# Band edges from recursion coefficients that keep swinging

**Student:** My recursion coefficients for SrTiO₃ refuse to settle. I want to average the last few and close the continued fraction with the averages.

**Lecturer:** Let us see what averaging would destroy. We take a tight-binding model of SrTiO₃ whose spectrum consists of two intervals, the O 2p band $[E_1,E_2]$ and the Ti 3d band $[E_3,E_4]$, with $E_1<E_2<E_3<E_4$. The recursion starts from one O 2p orbital. In the chain basis

$$H|n\rangle=a_n|n\rangle+b_{n+1}|n+1\rangle+b_n|n-1\rangle,\qquad b_n>0 .$$

Here are five consecutive coefficients from a deep level $n$. They were made for this exercise and are rounded as data are. Energies count from an arbitrary common zero.

| coefficient | value (eV) |
|---|---|
| $b_n$ | 2.61 |
| $a_n$ | 2.30 |
| $b_{n+1}$ | 3.36 |
| $a_{n+1}$ | −0.17 |
| $b_{n+2}$ | 2.43 |

Each carries an independent standard uncertainty $u=$ 0.01 eV. Find the four band edges.

**Student:** Surely the swing dies out if I go deeper?

**Lecturer:** Suppose it did, with $a_n\to a$ and $b_n\to b$. By Weyl's theorem the essential spectrum would then be the single interval $[a-2b,\,a+2b]$. Ours has a gap, so the coefficients cannot all converge.

## What replaces the constant limit

**Student:** Then what do they approach?

**Lecturer:** I need premises. The orbital's local density of states has no delta peaks. It is positive in both bands except at finitely many energies, and near these and the band edges it vanishes no faster than a power. Then the theorem of Christiansen, Simon and Zinchenko says that the coefficients approach a sequence of a special form. We assume that level $n$ is deep enough for the remaining difference to be ignored.

Let $R(z)=(z-E_1)(z-E_2)(z-E_3)(z-E_4)$, with $\sqrt R\to z^2$ at large $z$. Let $t_n(z)$ be the Green function at the first site of the chain that begins at level $n$. The special form is

$$t_n=\frac{P_n-\sqrt R}{2b_n^2\,(z-x_{n-1})},\qquad P_n^2-R=4b_n^2(z-x_{n-1})(z-x_n),$$

where $P_n$ is a quadratic with leading term $z^2$ and every $x_n$ lies in the gap $[E_2,E_3]$.

**Student:** You have hidden the coefficients in new unknowns.

**Lecturer:** The continued fraction brings them out. The second relation gives $1/t_n=(P_n+\sqrt R)/[2(z-x_n)]$. Put this into $1/t_n=z-a_n-b_{n+1}^2t_{n+1}$. The roots cancel, leaving

$$P_n+P_{n+1}=2(z-a_n)(z-x_n).$$

Now compare powers of $z$. Since $P_n^2-R$ is quadratic, $P_n=z^2-sz+c_n$ with

$$s=\tfrac12(E_1+E_2+E_3+E_4),\qquad a_n=s-x_n .$$

The $z^2$ term of $P_n^2-R$ gives $c_n=2b_n^2-K$, where $K$ depends on the edges alone. The constant term of the sum gives $c_n+c_{n+1}=2a_nx_n$. Together,

$$a_n^2+b_n^2+b_{n+1}^2=K+s\,a_n .$$

**Student:** That is a straight line! Plot the left side against $a_n$, and the slope is $s$.

## Inverting the data

**Lecturer:** Two levels fix it. Subtract the line at $n$ from the line at $n+1$:

$$s=a_n+a_{n+1}+\frac{b_{n+2}^2-b_n^2}{a_{n+1}-a_n}.$$

**Student:** And if I pick two levels with equal $a$?

**Lecturer:** Then the line forces $b_{n+2}=b_n$, and the fraction is $0/0$. Choose levels whose $a$ differ. Ours give $s=$ 2.497 eV, hence $x_n=$ 0.197 eV and $x_{n+1}=$ 2.667 eV.

Next, eliminate $K$ from $c_{n+1}=2b_{n+1}^2-K$:

$$P_{n+1}(z)=(z-a_n)(z-x_n)+b_{n+1}^2-b_n^2,$$

$$R(z)=P_{n+1}(z)^2-4b_{n+1}^2(z-x_n)(z-x_{n+1}).$$

Everything on the right is known. The four roots of this quartic are the band edges.

**Student:** Five data for four edges. Is one datum a spare check?

**Lecturer:** No. The fifth unknown is $x_n$, which says where in its swing the sequence stands at level $n$. A check would need a sixth coefficient.

## How the errors carry through

**Student:** A quartic worries me. Roots can be touchy.

**Lecturer:** Differentiate $R(E_i)=0$ with respect to the data $d_j$. To first order,

$$\delta E_i=\sum_j J_{ij}\,\delta d_j,\qquad J_{ij}=-\frac{\partial R/\partial d_j}{R'(z)}\bigg|_{z=E_i},\qquad R'(E_i)=\prod_{k\ne i}(E_i-E_k).$$

The numerator follows from the last formula for $R$, with $x_n=s-a_n$ and $x_{n+1}=s-a_{n+1}$. The errors of $s$ enter through

$$\frac{\partial s}{\partial b_n}=-\frac{2b_n}{\Delta},\quad \frac{\partial s}{\partial b_{n+2}}=\frac{2b_{n+2}}{\Delta},\quad \frac{\partial s}{\partial a_n}=1+\frac q\Delta,\quad \frac{\partial s}{\partial a_{n+1}}=1-\frac q\Delta,$$

where $\Delta=a_{n+1}-a_n$ and $q=(b_{n+2}^2-b_n^2)/\Delta$. Independent errors add in quadrature: $u(E_i)=u\,(\sum_jJ_{ij}^2)^{1/2}$. In the same way $u(s)=$ 0.032 eV.

| edge | inferred value (eV) | standard uncertainty (eV) |
|---|---|---|
| $E_1$, bottom of O 2p | -5.001 | 0.015 |
| $E_2$, top of O 2p | -0.005 | 0.035 |
| $E_3$, bottom of Ti 3d | 2.993 | 0.036 |
| $E_4$, top of Ti 3d | 7.007 | 0.015 |

**Student:** So the gap $G=E_3-E_2$ has the errors of $E_2$ and $E_3$ combined in quadrature, 0.051 eV.

**Lecturer:** You have treated them as independent, but both edges come from the same five numbers. Subtract the sensitivities first and square afterwards:

| per unit change of | $E_2$ | $E_3$ | $G$ |
|---|---|---|---|
| $b_n$ | 2.65 | 2.21 | -0.44 |
| $a_n$ | -0.08 | 0.74 | 0.82 |
| $b_{n+1}$ | -0.49 | 0.64 | 1.14 |
| $a_{n+1}$ | 1.08 | 0.26 | -0.82 |
| $b_{n+2}$ | -2.01 | -2.70 | -0.70 |

An error in $b_n$ or $b_{n+2}$ moves both gap edges the same way, so much of it cancels in the difference. The result is $G=$ 2.999 eV with standard uncertainty 0.018 eV, less than half your figure.

**Student:** Can I test the table without redoing the algebra?

**Lecturer:** Raise both $a$ by the same amount. That moves the energy zero, so every edge must rise by that amount. The two $a$ entries therefore add to 1 in each edge column and to 0 in the gap column, apart from rounding.

## Why the extremes are not enough

**Student:** I still prefer a picture. Why not run many levels and read the edges from the highest and lowest coefficients?

**Lecturer:** Work out what those extremes are. Since $x_n$ stays in the gap,

$$s-E_3\le a_n\le s-E_2 .$$

For $b_n$, write $x=x_{n-1}$. Then $P_n(x)=\pm\sqrt{R(x)}$, so $c_n=x(s-x)\pm\sqrt{R(x)}$, while $b_n^2=(c_n+K)/2$. The two signs join at the gap edges into a closed loop. There the root has infinite slope, so the extremes of $c_n$ lie inside the gap, where $dc_n/dx=0$. This condition makes $x$ a double root of $P_n^2-R$, and

$$R=[P_n-2b_n(z-x)]\,[P_n+2b_n(z-x)].$$

The four edges are thus split into two pairs whose sums differ by $4b_n$.

**Student:** There are three ways to pair four edges.

**Lecturer:** Pairing $E_1,E_4$ against $E_2,E_3$ puts the double root outside the gap: the difference of the two quadratics is linear in $z$ and negative at both gap edges. The other two pairings remain. With $W=E_4-E_1$,

$$\frac{W-G}{4}\le b_n\le\frac{W+G}{4}.$$

For our edges $b_n$ stays between 2.252 and 3.752 eV, and $a_n$ between -0.496 and 2.503 eV.

**Student:** Four extremes, four edges. I win.

**Lecturer:** Slide the gap rigidly: add the same amount to $E_2$ and $E_3$ and hold $E_1$ and $E_4$. Then $s$ rises by that amount too, so $s-E_2$ and $s-E_3$ are unchanged, and so are $W$ and $G$. All four extremes stay put. They give $E_1$, $E_4$ and $G$, but not the position of the gap. Our straight line supplied that through $s$.

The plot below follows $b_n$ once round the loop, with $x_{n-1}=\tfrac12(E_2+E_3)-\tfrac12G\cos\varphi$ and the sign of $\sin\varphi$ in front of $\sqrt{R(x_{n-1})}$, for our edges and for a gap raised by 2 eV with $E_1$, $E_4$ and $G$ held fixed. The two curves differ in shape, yet both touch the same upper and lower bounds. The data points $b_{n+1}$ and $b_{n+2}$ lie on the curve for our edges.

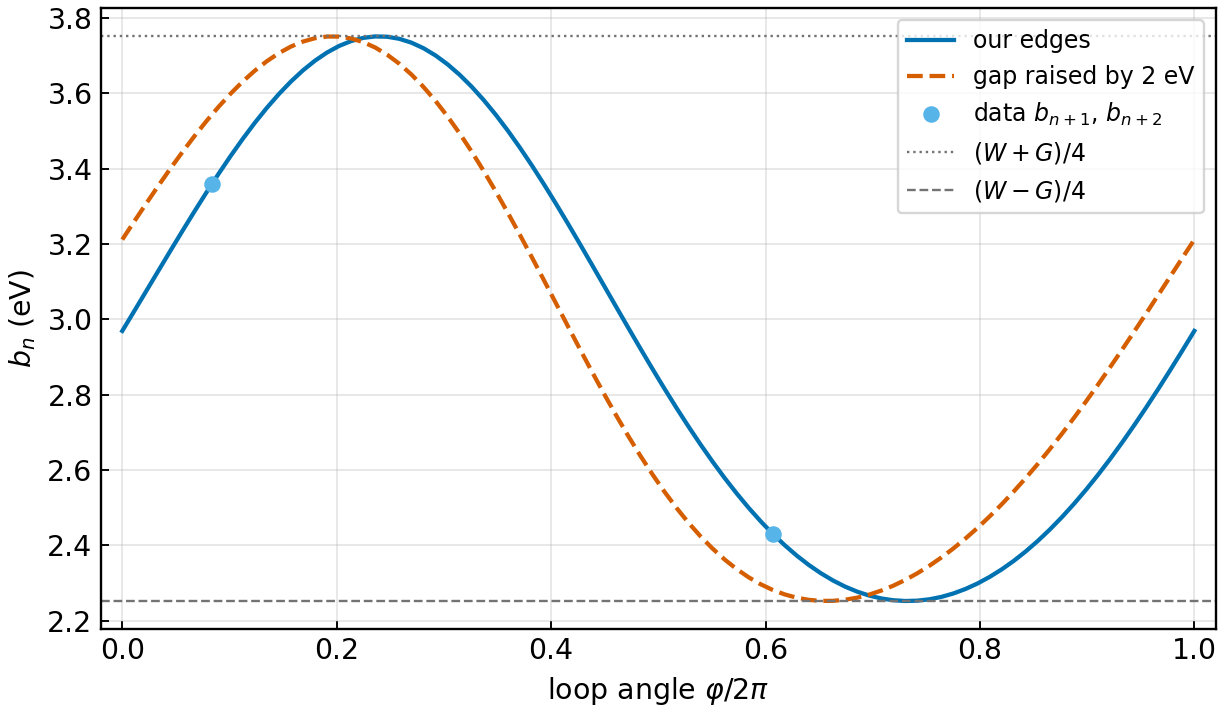

## The rhythm of the swing

**Student:** Does the rhythm know where the gap is?

**Lecturer:** It depends on all four edges. Give $x_n$ a phase on the loop,

$$\theta_n=\pm\frac{\int_{E_2}^{x_n}dx/\sqrt{R}}{2\int_{E_2}^{E_3}dx/\sqrt{R}}\pmod 1,$$

with positive $\sqrt R$ in the integrals and the sign of $P_{n+1}(x_n)$ in front. On the two-sheeted surface of $\sqrt R$, the function $P_{n+1}-\sqrt R$ has zeros above $x_n$ and $x_{n+1}$, and its poles lie at infinity, at a place independent of $n$. Abel's theorem then fixes the sum of the phases of the two zeros. Because $P_{n+2}(x_{n+1})=-P_{n+1}(x_{n+1})$, the second phase enters as $-\theta_{n+1}$. Hence $\theta_n-\theta_{n+1}=\nu$ is the same at every level: the motion round the loop has no damping.

Riemann's bilinear relations identify $\nu$ with the weight of the upper band in the equilibrium measure,

$$\nu=\frac1\pi\int_{E_3}^{E_4}\frac{E-\xi}{\sqrt{|R(E)|}}\,dE,\qquad \int_{E_2}^{E_3}\frac{E-\xi}{\sqrt{R(E)}}\,dE=0 .$$

If $\nu$ is irrational, the phases fill the loop densely and the bounds on $a_n$ and $b_n$ are approached as closely as you like.

**Student:** My coefficients seem to alternate, high and low. Is that the rule?

**Lecturer:** It is for bands of equal width. Then $R$ and $P_n$ are symmetric about $s/2$, so $x_{n-1}+x_n=s$ and $a_n$ repeats after two levels. The product $a_nx_n=x_{n-1}x_n$ is then the same at every level, and $c_n+c_{n+1}=2a_nx_n$ makes $b_n$ repeat as well.

Our central values give widths of 5.00 eV for O 2p and 4.01 eV for Ti 3d, and $\nu=$ 0.473. Two levels change the phase by $2\nu$, which misses a full turn by $1-2\nu$. Every second level therefore drifts slowly round the loop, and comes back after about $2/(1-2\nu)=$ 37 levels.

**Student:** So averaging would have thrown away the gap, and the swing I wanted to remove contains all four edges.

**Lecturer:** Yes, and five consecutive coefficients are enough to extract them, provided $a_n\ne a_{n+1}$.